Dear Clara,

The amplifier in your oscillator loop pulls the frequency of the silicon plate whenever it adds a phase of its own, and a temperature-dependent delay turns this pull into a drift. For a loop phase $\phi$ and a quality factor $Q$, the fractional pull is $\tan\phi/(2Q)$ and the fractional drift is $\sec^2\!\phi\,d\phi/(2Q)$, both to leading order in $1/Q$. Here is the derivation, with the signs kept, followed by an estimate for a plate like yours.

## Premises and conventions

1. One bulk mode of the plate carries the motion. Its modal displacement $q$ obeys a linear equation with modal mass $m$, undamped angular frequency $\omega_0=2\pi f_0$ and quality factor $Q$:
$$m\ddot q+\frac{m\omega_0}{Q}\,\dot q+m\omega_0^2 q=F(t).$$
2. The sensed signal is proportional to the velocity $v=\dot q$, and no electrical path bypasses the motion. The amplifier returns a force proportional to that signal. The real, positive constants of both transducers are absorbed into one gain $g>0$, which has the unit of a damping coefficient.
3. A slow level control sets $g$ so that the amplitude stays constant. It leaves the phase of the loop unchanged.
4. Oscillating quantities are real parts of complex amplitudes times $e^{+i\omega t}$. The excess phase $\phi$ is the phase by which the force leads the velocity, so a delay makes $\phi$ negative.
5. The loop runs on the branch $|\phi|<\pi/2$.

I write $x=\omega/\omega_0=f/f_0$ for the scaled running frequency and $\delta=x-1=(f-f_0)/f_0$ for the fractional pull.

## Step 1: the force that the plate demands

For a velocity amplitude $\hat v$, the displacement amplitude is $\hat v/(i\omega)$ and the acceleration amplitude is $i\omega\hat v$. The equation of motion becomes
$$\hat F=m\left(i\omega+\frac{\omega_0}{Q}+\frac{\omega_0^2}{i\omega}\right)\hat v .$$
Since $1/i=-i$, taking out the damping coefficient $b=m\omega_0/Q$ gives
$$\hat F=b\left[1+iQ\left(x-\frac1x\right)\right]\hat v .$$
At $x=1$ the bracket is real: inertia and stiffness cancel, and the force has to balance damping alone. Away from $x=1$ the plate demands a force component in quadrature with the velocity.

## Step 2: closing the loop

The amplifier supplies $\hat F=g\,e^{i\phi}\hat v$. In steady oscillation $\hat v\neq0$, so the supplied and demanded forces agree when
$$g\,e^{i\phi}=b\left[1+iQ\left(x-\frac1x\right)\right].$$
The real and imaginary parts are two separate conditions:
$$g\cos\phi=b,\qquad g\sin\phi=bQ\left(x-\frac1x\right).$$
The first fixes the gain, $g=b\sec\phi$. It also requires $\cos\phi>0$, in agreement with premise 5. Dividing the second by the first removes the gain and leaves the frequency condition
$$Q\left(x-\frac1x\right)=\tan\phi .$$

The sign can be checked in the time domain. The quadrature part of the force is $i g\sin\phi\,\hat v$. With $\hat v=i\omega\hat q$ it equals $-g\omega\sin\phi\,\hat q$, which is the force of an added spring of stiffness $g\omega\sin\phi$. The running frequency must therefore satisfy
$$\omega^2=\omega_0^2+\frac{g\omega\sin\phi}{m}.$$
Inserting $g=(m\omega_0/Q)\sec\phi$ and dividing by $\omega_0^2$ gives $x^2-1=x\tan\phi/Q$, the same condition. A phase lead stiffens the mode and raises the frequency; a delay softens it and lowers the frequency.

## Step 3: solving for the pull

Set $u=\tan\phi/(2Q)$. The frequency condition is the quadratic
$$x^2-2ux-1=0 .$$
The product of its roots is $-1$, so one root is positive and the other negative. The physical frequency is the positive one:
$$x=u+\sqrt{1+u^2}.$$
Hence
$$\delta=u+\left(\sqrt{1+u^2}-1\right).$$
The term in parentheses lies between $0$ and $u^2/2$, because $(1+u^2/2)^2\ge1+u^2$. Replacing $\delta$ by $u$ therefore makes an error of at most $|u|/2$ relative to $u$. Under the high-$Q$ premise $|\tan\phi|\ll2Q$,
$$\boxed{\frac{\delta f}{f_0}\simeq\frac{\tan\phi}{2Q}}$$
with $\delta f=f-f_0$. The magnitude of the pull is $|\tan\phi|/(2Q)$.

## Step 4: from pull to drift

Now let the phase change by $d\phi$ while $f_0$ and $Q$ stay fixed. Differentiating the frequency condition gives
$$Q\left(1+\frac1{x^2}\right)dx=\sec^2\!\phi\,d\phi .$$
Because $dx=x\,d\ln x$, this is
$$\frac{df}{f}=d\ln x=S\,d\phi,\qquad S=\frac{\sec^2\!\phi}{Q\,(x+1/x)} .$$
The solution of Step 3 has $1/x=\sqrt{1+u^2}-u$, so $x+1/x=2\sqrt{1+u^2}$. For $|u|\ll1$ this sum tends to 2, and
$$\boxed{\frac{df}{f_0}\simeq\frac{\sec^2\!\phi}{2Q}\,d\phi}$$

The factor $\sec^2\!\phi$ has a direct meaning in the phase response of the plate. The velocity follows the force with the phase
$$\psi=-\arctan\!\left[Q\left(x-\frac1x\right)\right],$$
and the loop closes when $\phi+\psi=0$. The slope of this response is
$$\frac{d\psi}{d\ln x}=-\frac{Q(x+1/x)}{1+Q^2(x-1/x)^2}=-Q\left(x+\frac1x\right)\cos^2\!\phi ,$$
where the last form uses the frequency condition. At resonance the magnitude of the slope is $2Q$. Off resonance, to leading order, it is $2Q\cos^2\!\phi$. A flatter phase response needs a larger frequency change to cancel the same $d\phi$.

For a finite phase step $\Delta\phi$ that stays on the same branch, the difference of two pulls is
$$\frac{\Delta f}{f_0}\simeq\frac{\tan(\phi+\Delta\phi)-\tan\phi}{2Q}
=\frac{\sin\Delta\phi}{2Q\cos\phi\,\cos(\phi+\Delta\phi)} .$$
Its ratio to the differential formula is
$$\frac{\sin\Delta\phi}{\Delta\phi}\,\frac{\cos\phi}{\cos(\phi+\Delta\phi)}=1+\Delta\phi\tan\phi+O(\Delta\phi^2).$$
A "small" phase drift therefore means $|\Delta\phi|\ll1$ and $|\Delta\phi\tan\phi|\ll1$.

## Step 5: separating the other temperature effects

If the temperature also changes $f_0$ and $Q$, then $f=f_0x$ and the frequency condition give
$$\frac{df}{f}=\frac{df_0}{f_0}+\frac{1}{Q(x+1/x)}\left(\sec^2\!\phi\,d\phi-\tan\phi\,\frac{dQ}{Q}\right).$$
The first term belongs to the plate. The last one is a change of damping converted into a change of frequency, and it vanishes at $\phi=0$. From here on I hold $f_0$ and $Q$ fixed, so the result is the contribution of the amplifier phase.

## Step 6: inserting the delay

Let the amplifier be a pure delay $\tau(T)$, so that the force at time $t$ is $g\,v(t-\tau)$. In the complex convention this means
$$\phi=-\omega\tau .$$
I assume $0<\omega_0\tau<\pi/2$. The phase now depends on the running frequency, so its change has two parts:
$$d\phi=-\omega\,d\tau-\omega\tau\,\frac{d\omega}{\omega}.$$
Putting this into $d\omega/\omega=S\,d\phi$ and collecting the frequency terms gives
$$\frac{d\omega}{\omega}=-\frac{S\,\omega\,d\tau}{1+S\,\omega\tau}.$$
The denominator describes the amplifier's own phase slope, which adds to that of the plate. Since $x+1/x\ge2$, the added term obeys
$$S\omega\tau\le\frac{\omega\tau\sec^2(\omega\tau)}{2Q}.$$

The running frequency can also be replaced by $\omega_0$ inside the tangent. A delay gives $x<1$, so $\omega\tau<\omega_0\tau$. On this branch $\sec^2$ increases with its argument, and therefore
$$0<\tan(\omega_0\tau)-\tan(\omega\tau)\le\omega_0\tau\,|\delta|\sec^2(\omega_0\tau).$$
Step 3 with $u<0$ gives $|\delta|\le|u|\le\tan(\omega_0\tau)/(2Q)$. The error of the replacement, relative to $\tan(\omega_0\tau)$, is then at most
$$\varepsilon=\frac{\omega_0\tau\,\sec^2(\omega_0\tau)}{2Q}.$$
The same $\varepsilon$ bounds $S\omega\tau$, because $\omega\tau<\omega_0\tau$. Under the premise $\varepsilon\ll1$, and to leading order in $1/Q$,
$$\frac{\delta f}{f_0}\simeq-\frac{\tan(\omega_0\tau)}{2Q},\qquad
\frac{df}{f_0}\simeq-\frac{\sec^2(\omega_0\tau)}{2Q}\,\omega_0\,d\tau .$$

For a delay that is linear in temperature, $\tau(T)=\tau_0+\kappa(T-T_0)$, a small temperature step $\Delta T$ from $T_0$ produces
$$\frac{\Delta f}{f_0}\simeq-\frac{\sec^2(\omega_0\tau_0)}{2Q}\,\omega_0\kappa\,\Delta T .$$

## A 20 MHz plate with a warming amplifier

Take a model silicon bulk-mode plate with $f_0=$ 20 MHz and an assumed quality factor $Q=$ 10000. The amplifier has an assumed delay $\tau_0=$ 5 ns at $T_0$ and an assumed temperature coefficient $\kappa=$ 10 ps/K. It warms by $\Delta T=$ 10 K, while $f_0$ and $Q$ are held fixed. The results belong to this model.

**Phase.** The delay corresponds to $\omega_0\tau_0=$ 0.628 rad, or 36 degrees, so $\phi$ is negative with this magnitude. The level control has to set $g/b=\sec\phi=$ 1.24. The bound on the delay correction is $\varepsilon=$ 4.80 × 10⁻⁵, so the premise of Step 6 is met.

**Pull.** Before warming, the fractional offset is
$$\frac{\delta f}{f_0}\simeq-\frac{\tan(\omega_0\tau_0)}{2Q},$$
which is −36.3 parts per million, or −727 Hz.

**Drift.** Warming lengthens the delay by 100 ps and changes the phase by −0.0126 rad. The factor $\sec^2\!\phi$ is 1.53. The differential formula gives a fractional drift of −0.9600 parts per million, or −19.2 Hz. The finite-step formula gives −0.9689 parts per million. Solving the loop condition numerically before and after warming, with the delay acting at the running frequency, gives −0.9687 parts per million.

**With the phase trimmed.** Suppose a phase shifter adds a constant lead equal to $\omega_0\tau_0$, assumed independent of frequency and temperature. The total phase at $T_0$ is then zero, and so is the pull. The same warming now shifts the frequency by $-\omega_0\kappa\Delta T/(2Q)$, which is −0.628 parts per million. Trimming removes the static offset and reduces the differential drift by the factor $\cos^2(\omega_0\tau_0)=$ 0.655. The remaining drift comes from the changing delay itself, and at zero phase it is inversely proportional to $Q$.

The untrimmed drift starts at the trimmed value for zero delay and falls ever more steeply below it as $\tau_0$ grows. Both drifts are drawn from the differential formula for a warming of 10 K, with $f_0=$ 20 MHz, $Q=$ 10000 and $\kappa=$ 10 ps/K held fixed, and the phase shifter is reset to cancel $\omega_0\tau_0$ at each initial delay. The gap between them is what trimming saves, and it widens with the delay.

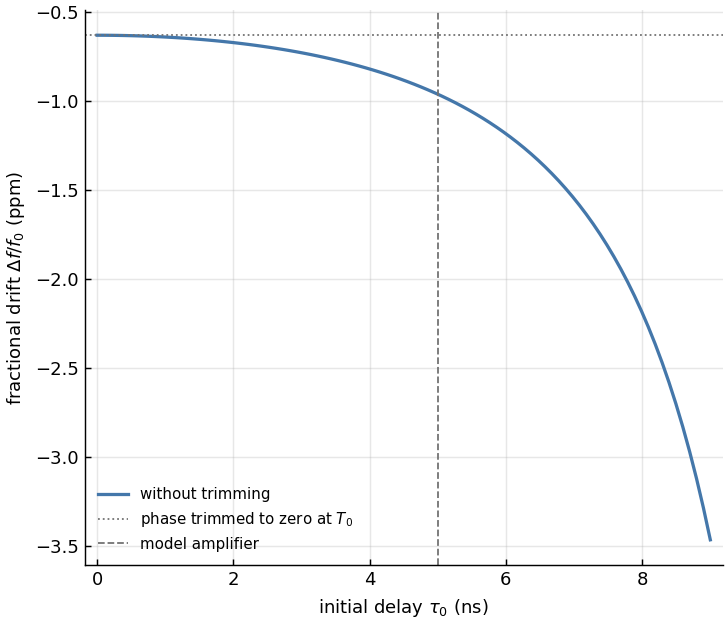

Yours,
Martin